# Choosing which product to multiply

For free electrons on a square lattice with an even number of sites per side, the hopping matrix $K$ has levels from $-4t$ to $4t$. Multiplying slices $B=e^{-\Delta\tau(K-\mu)}$ up to inverse temperature $\beta$ gives $P$, and the equal-time Green's function follows in two equivalent ways:

$$G=(1+P)^{-1}=1-(1+P^{-1})^{-1}.$$

In double precision they differ. Rounding scales with the largest number stored: $e^{\beta(4t+\mu)}$ in $P$, but $e^{\beta(4t-\mu)}$ in $P^{-1}$. The figure shows the resulting error estimates, with prefactors set to one.

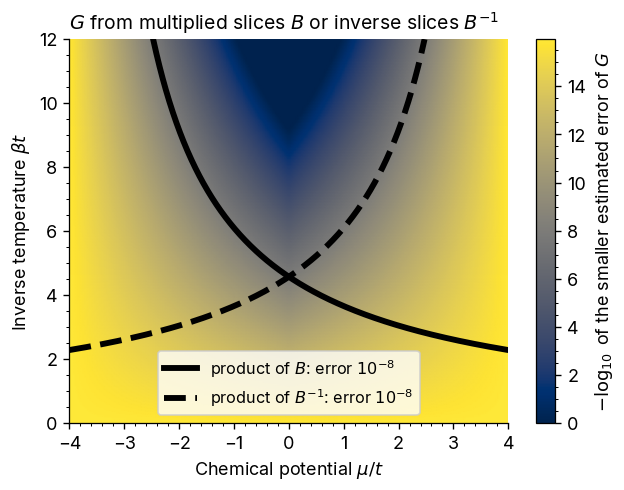

Go up the vertical line $\mu=2t$. The solid curve, where multiplying $B$ reaches an error of $10^{-8}$, is met near $\beta t=3$. The dashed curve for $B^{-1}$ is met about three times higher, as $(4+2)/(4-2)=3$ requires. Inverse slices therefore suit a band more than half full, and ordinary slices one less than half full.

Where the curves cross, the choice gains nothing. Straight above, the darkest wedge begins at about twice the height of the crossing, because $10^{-8}$ has used up half of the roughly sixteen digits. Inside the wedge both products fail. There, multiply short segments and keep large and small scales in separate factors.